\section*{Petite list and skeleton-matrix symmetrisation}

For a totally symmetric density, the closed-shell Fock matrix can be built from one shell quartet per point-group orbit. We derive the construction, count the quartets it needs, and evaluate the count for C$_{60}$.

\subsection*{Premises and conventions}

\textbf{P1 (group).} A finite group $\Gamma$ of $g$ orthogonal transformations $R$, with identity $E$, maps every nucleus onto a nucleus of the same charge. It acts on functions by $(\hat R\varphi)(\mathbf r)=\varphi(R^{-1}\mathbf r)$.

\textbf{P2 (basis).} The real, linearly independent basis functions $\chi_\mu$ are grouped into $N$ shells $A,B,\dots$ A shell is one radial factor about one nucleus, multiplied by all real solid harmonics, or by all Cartesian monomials, of one degree. Symmetry-related nuclei carry identical lists of shells. An orthogonal transformation preserves distances and mixes these polynomials among themselves, so $\hat R$ carries shell $A$ into the span of the corresponding shell $RA$ on the image nucleus. Thus $\Gamma$ permutes the shells, and
\begin{equation}\label{eq:T}
\hat R\chi_\mu=\sum_{\mu'}\chi_{\mu'}\,T_{\mu'\mu}(R),\qquad
T_{\mu'\mu}(R)=0\quad\text{for }\mu\in A,\ \mu'\notin RA .
\end{equation}
We do not assume that $T(R)$ is orthogonal, so the position of each transpose matters.

\textbf{P3 (Fock matrix).} The columns of $X$ hold the coefficients of real, orthonormal, doubly occupied orbitals, and the density matrix is $P=2XX^{\mathsf T}$. With $h$ the matrix of kinetic energy plus nuclear attraction,
\begin{equation}\label{eq:F}
F=h+G[P],\qquad
G_{\mu\nu}[P]=\sum_{\lambda\sigma}P_{\lambda\sigma}\Big[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\Big],
\end{equation}
where, in atomic units,
\begin{equation}\label{eq:eri}
(\mu\nu|\lambda\sigma)=\iint\frac{\chi_\mu(\mathbf r_1)\chi_\nu(\mathbf r_1)\,\chi_\lambda(\mathbf r_2)\chi_\sigma(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
\end{equation}

\textbf{P4 (density).} The density matrix is totally symmetric:
\begin{equation}\label{eq:P}
T(R)\,P\,T(R)^{\mathsf T}=P\qquad\text{for all }R\in\Gamma .
\end{equation}
This holds if every $\hat R$ maps the occupied space into itself. Since $\hat R$ preserves scalar products, we then have $T(R)X=XU$ with $U$ orthogonal, and $TPT^{\mathsf T}=2XUU^{\mathsf T}X^{\mathsf T}=P$.

\subsection*{Step 1: invariance of the integrals}

The substitution $\mathbf r\to R^{-1}\mathbf r$ for both electrons preserves the volume elements and $|\mathbf r_1-\mathbf r_2|$. The integral \eqref{eq:eri} over four transformed functions therefore equals the original one. Inserting \eqref{eq:T}, with $T=T(R)$, gives
\begin{equation}\label{eq:inv}
(\mu\nu|\lambda\sigma)=\sum_{\mu'\nu'\lambda'\sigma'}T_{\mu'\mu}T_{\nu'\nu}T_{\lambda'\lambda}T_{\sigma'\sigma}\,(\mu'\nu'|\lambda'\sigma').
\end{equation}
The same substitution leaves the Laplacian and, by P1, the nuclear potential unchanged, so
\begin{equation}\label{eq:h}
T(R)^{\mathsf T}\,h\,T(R)=h .
\end{equation}

\subsection*{Step 2: splitting the matrix by quartets}

The integral \eqref{eq:eri} is unchanged by $\mu\leftrightarrow\nu$, by $\lambda\leftrightarrow\sigma$ and by exchange of the two pairs. We therefore define a \emph{quartet} as an unordered pair of unordered shell pairs, $q=\{\{A,B\},\{C,D\}\}$, with repetition allowed at both levels. The numbers of pairs and of quartets are
\begin{equation}\label{eq:tot}
M=\tfrac12N(N+1),\qquad N_{\mathrm{tot}}=\tfrac12M(M+1).
\end{equation}
The group permutes the quartets by $Rq=\{\{RA,RB\},\{RC,RD\}\}$.

Let $I^q_{\mu\nu\lambda\sigma}$ equal $(\mu\nu|\lambda\sigma)$ if the shells of the pairs $\mu\nu$ and $\lambda\sigma$ form $q$, and zero otherwise. The contribution of $q$ to the two-electron matrix is
\begin{equation}\label{eq:Gq}
G^q_{\mu\nu}[P]=\sum_{\lambda\sigma}P_{\lambda\sigma}\Big[I^q_{\mu\nu\lambda\sigma}-\tfrac12I^q_{\mu\lambda\nu\sigma}\Big].
\end{equation}
Each index quadruple belongs to one quartet, so $G=\sum_qG^q$. All distinct orderings of the shells of $q$, up to eight, are contained in $G^q$. This permutational multiplicity must therefore not be counted again in the weights below.

\subsection*{Step 3: how one contribution transforms}

Equation \eqref{eq:inv} holds quartet by quartet:
\begin{equation}\label{eq:Iq}
I^q_{\mu\nu\lambda\sigma}=\sum_{\mu'\nu'\lambda'\sigma'}T_{\mu'\mu}T_{\nu'\nu}T_{\lambda'\lambda}T_{\sigma'\sigma}\,I^{Rq}_{\mu'\nu'\lambda'\sigma'} .
\end{equation}
To see this, let the unprimed indices belong to a quartet $q_0$. By the block structure in \eqref{eq:T}, the primed indices of every nonzero product of $T$ elements belong to $Rq_0$. If $q_0=q$, then \eqref{eq:Iq} is \eqref{eq:inv}. If $q_0\neq q$, then $Rq_0\neq Rq$ and both sides vanish.

Now insert \eqref{eq:Iq} into \eqref{eq:Gq}. In the Coulomb and the exchange term alike, the sum over $\lambda$ and $\sigma$ gives
\begin{equation}
\sum_{\lambda\sigma}T_{\lambda'\lambda}P_{\lambda\sigma}T_{\sigma'\sigma}=(TPT^{\mathsf T})_{\lambda'\sigma'} ,
\end{equation}
while the factors $T_{\mu'\mu}T_{\nu'\nu}$ remain outside. Hence, for any density matrix,
\begin{equation}\label{eq:cov}
G^q[P]=T^{\mathsf T}\,G^{Rq}[TPT^{\mathsf T}]\,T .
\end{equation}
By P4 the density on the right is $P$ itself. Dropping the argument and replacing $q$ by $R^{-1}q$, we obtain
\begin{equation}\label{eq:key}
T(R)^{\mathsf T}\,G^q\,T(R)=G^{R^{-1}q}.
\end{equation}
The contribution of any image of $q$ thus follows from $G^q$ without further integrals.

\subsection*{Step 4: the skeleton and its symmetrisation}

The \emph{orbit} $\mathcal O_q$ is the set of distinct images of $q$, and the orbits partition the quartets. The \emph{stabiliser} $\Gamma_q$ is the subgroup of operations with $Rq=q$; call its order $n_q$. Because quartets are unordered, $\Gamma_q$ includes operations that merely reorder the shells of $q$. For example, an operation that exchanges $A$ and $B$ stabilises $\{\{A,A\},\{B,B\}\}$.

Two operations satisfy $R^{-1}q=S^{-1}q$ precisely when $SR^{-1}\in\Gamma_q$. For a given $R$ there are $n_q$ such operations $S$. As $R$ runs through $\Gamma$, the image $R^{-1}q$ therefore visits each member of the orbit $n_q$ times, and the orbit size is
\begin{equation}\label{eq:w}
w_q=\frac{g}{n_q}.
\end{equation}
Summing \eqref{eq:key} over the group gives
\begin{equation}\label{eq:orb}
\sum_{R\in\Gamma}T(R)^{\mathsf T}G^q\,T(R)=n_q\sum_{q'\in\mathcal O_q}G^{q'} .
\end{equation}

The \emph{petite list} $\mathcal L$ contains one representative of each orbit. To construct it, number the quartets and keep $q$ if no image $Rq$ has a larger number. Counting the operations with $Rq=q$ in the same pass yields $n_q$. Define the \emph{skeleton matrix}
\begin{equation}\label{eq:skel}
F^*=h+\sum_{q\in\mathcal L}w_q\,G^q ,
\end{equation}
where the star is a label and does not denote complex conjugation. The skeleton in general differs from $F$. Averaging it over the group with \eqref{eq:h} and \eqref{eq:orb} gives
\begin{equation}
\frac1g\sum_{R\in\Gamma}T(R)^{\mathsf T}F^*\,T(R)
=h+\sum_{q\in\mathcal L}\frac{w_qn_q}{g}\sum_{q'\in\mathcal O_q}G^{q'} .
\end{equation}
By \eqref{eq:w} each prefactor equals one, and the double sum contains every quartet once. Under P1--P4 we have therefore proved
\begin{equation}\label{eq:main}
\boxed{\,F=\frac1g\sum_{R\in\Gamma}T(R)^{\mathsf T}\,F^*\,T(R)\,}
\end{equation}
for any choice of representatives. The average acts orbit by orbit, so screening a representative out of $F^*$ removes the contribution of its whole orbit from $F$ and leaves the other contributions unchanged.

\subsection*{Step 5: the length of the petite list}

Let $\Phi(R)$ be the number of quartets fixed by $R$. Count the combinations $(R,q)$ with $Rq=q$ in two ways. Summing over operations gives $\sum_R\Phi(R)$. Summing over quartets gives $\sum_qn_q$, to which each orbit contributes $w_qn_q=g$. The number of orbits is thus given by Burnside's lemma,
\begin{equation}\label{eq:burn}
N_{\mathrm{orb}}=\frac1g\sum_{R\in\Gamma}\Phi(R).
\end{equation}

To find $\Phi$, let $f_k$ be the number of shells fixed by $R^k$. A shell pair is fixed by $R$ in two cases. Either both members are fixed, which gives $f_1(f_1+1)/2$ pairs, or two distinct members are exchanged, which gives $(f_2-f_1)/2$ pairs. The number of fixed pairs is their sum,
\begin{equation}\label{eq:pair}
p(R)=\tfrac12\big(f_1^2+f_2\big).
\end{equation}
The same argument applies to unordered pairs of pairs. With $p(R^2)=(f_2^2+f_4)/2$ it gives
\begin{equation}\label{eq:Phi}
\Phi(R)=\tfrac12\big[p(R)^2+p(R^2)\big]
=\tfrac18\big(f_1^4+2f_1^2f_2+3f_2^2+2f_4\big).
\end{equation}
For $R=E$ all $f_k$ equal $N$, and $\Phi(E)=N_{\mathrm{tot}}$. The other terms of \eqref{eq:burn} are non-negative, so $N_{\mathrm{orb}}\ge N_{\mathrm{tot}}/g$.

\subsection*{Step 6: the limit of many shells}

Let $x_R=f_1/N$ be the fraction of shells fixed by $R$. Write $8N_{\mathrm{tot}}=N^4+d$, with $d=2N^3+3N^2+2N\le7N^3$. Since $0\le f_k\le N$, we also have $8\Phi(R)=f_1^4+e_R$ with $0\le e_R\le d$. Then
\begin{equation}
\left|\frac{\Phi(R)}{N_{\mathrm{tot}}}-x_R^4\right|
=\frac{|e_R-x_R^4d|}{N^4+d}\le\frac{d}{N^4}\le\frac7N ,
\end{equation}
and \eqref{eq:burn} becomes
\begin{equation}\label{eq:lim}
\frac{N_{\mathrm{orb}}}{N_{\mathrm{tot}}}=\frac1g\Big(1+\sum_{R\neq E}x_R^4\Big)+\varepsilon,\qquad|\varepsilon|\le\frac7N .
\end{equation}
For a fixed group and $N\to\infty$, the ratio tends to $1/g$ precisely when $x_R\to0$ for every $R\neq E$. If a finite fraction of the shells stays on a mirror plane or a rotation axis, the ratio stays above $1/g$.

\subsection*{Numerical illustration: C$_{60}$ in $I_h$}

We model the molecule as a truncated icosahedron. Each of the 30 edges of a regular icosahedron carries two nuclei, placed symmetrically about its midpoint and at the same positions on every edge, which makes 60 nuclei. We assume a model basis of $s=6$ shells per atom, so $N=60\,s=360$.

The group has $g=120$ operations. The proper ones are $E$, 15 twofold, 20 threefold and 24 fivefold rotations. Multiplying them by the inversion gives the inversion itself, 15 reflections, and 20 sixfold and 24 tenfold improper rotations.

An operation that fixes a nucleus fixes both ends of its edge, and hence every point of the plane through that edge and the centre. It is therefore $E$ or the reflection in that plane. Each of the 15 mirror planes contains two opposite edges and thus four nuclei. So $f_1=4s$ for a reflection, and $f_1=0$ for all other operations except $E$.

Reflections, twofold rotations and the inversion square to $E$, so they have $f_2=f_4=N$. For each remaining operation, the square and the fourth power are threefold or fivefold rotations, so $f_2=f_4=0$. Equation \eqref{eq:Phi} then gives the following counts.

\begin{center}
\begin{tabular}{lrcccr}
\hline
Operations & Number & $f_1$ & $f_2$ & $f_4$ & $\Phi(R)$\\
\hline
Identity & 1 & $N$ & $N$ & $N$ & 2.11 × 10⁹\\
Reflections & 15 & $4s$ & $N$ & $N$ & 142002\\
Twofold rotations, inversion & 16 & 0 & $N$ & $N$ & 48690\\
All others & 88 & 0 & 0 & 0 & 0\\
\hline
\end{tabular}
\end{center}

Inserting these rows into \eqref{eq:burn}, first for general $s$ and then for $s=6$, yields
\begin{equation}
N_{\mathrm{orb}}=13504\,s^4+480\,s^3+360\,s^2+4\,s=1.76 \times 10^{7}.
\end{equation}
When shells are added to every atom, the reflections keep $x_R=1/15$. By \eqref{eq:lim}, the reduction factor $N_{\mathrm{tot}}/N_{\mathrm{orb}}$ then tends to $g/(1+15^{-3})=119.96$, which lies below $g$. In the model basis with $s=6$, equations \eqref{eq:skel} and \eqref{eq:main} deliver the full Fock matrix from 1.76 × 10⁷ of the 2.11 × 10⁹ quartets, a reduction by a factor of 119.83.

The number $s$ of shells per atom is varied in the figure, which shows the relative excess $gN_{\mathrm{orb}}/N_{\mathrm{tot}}-1$ of the petite list over the bound $N_{\mathrm{tot}}/g$, for 60 nuclei and $g=120$. The twofold rotations and the inversion fix no shell, and their share of the excess dies away as $s^{-2}$. The reflections keep a finite fraction of the shells fixed, so the total, which is 0.0014 at $s=6$, levels off at $15^{-3}=3.0 \times 10^{-4}$.

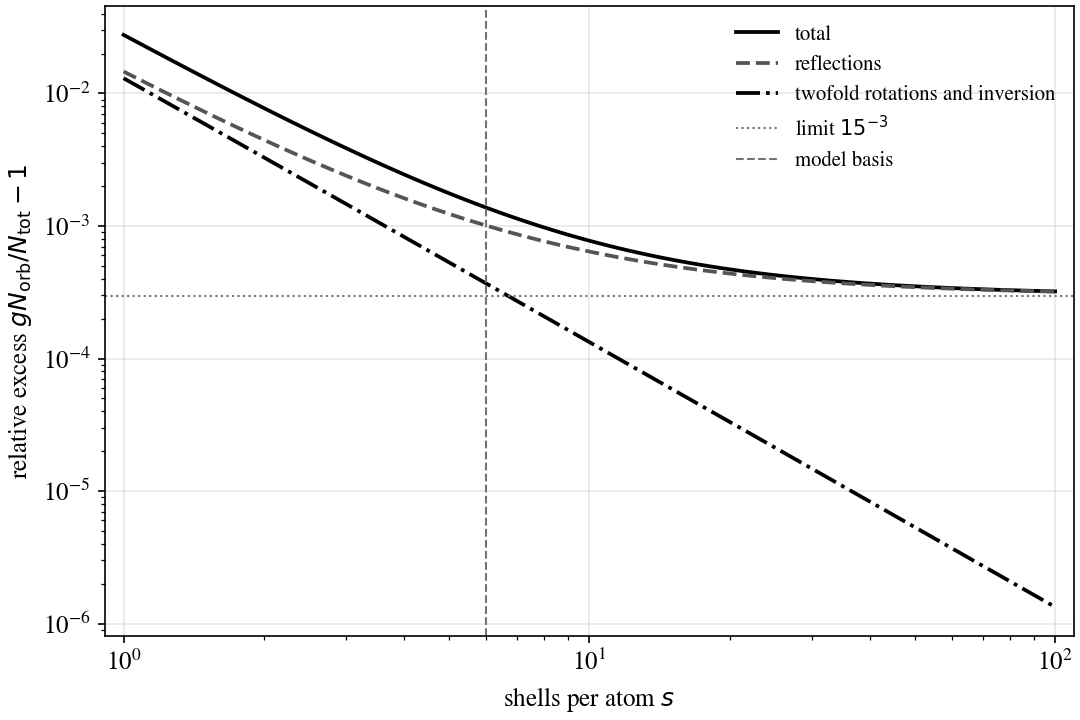

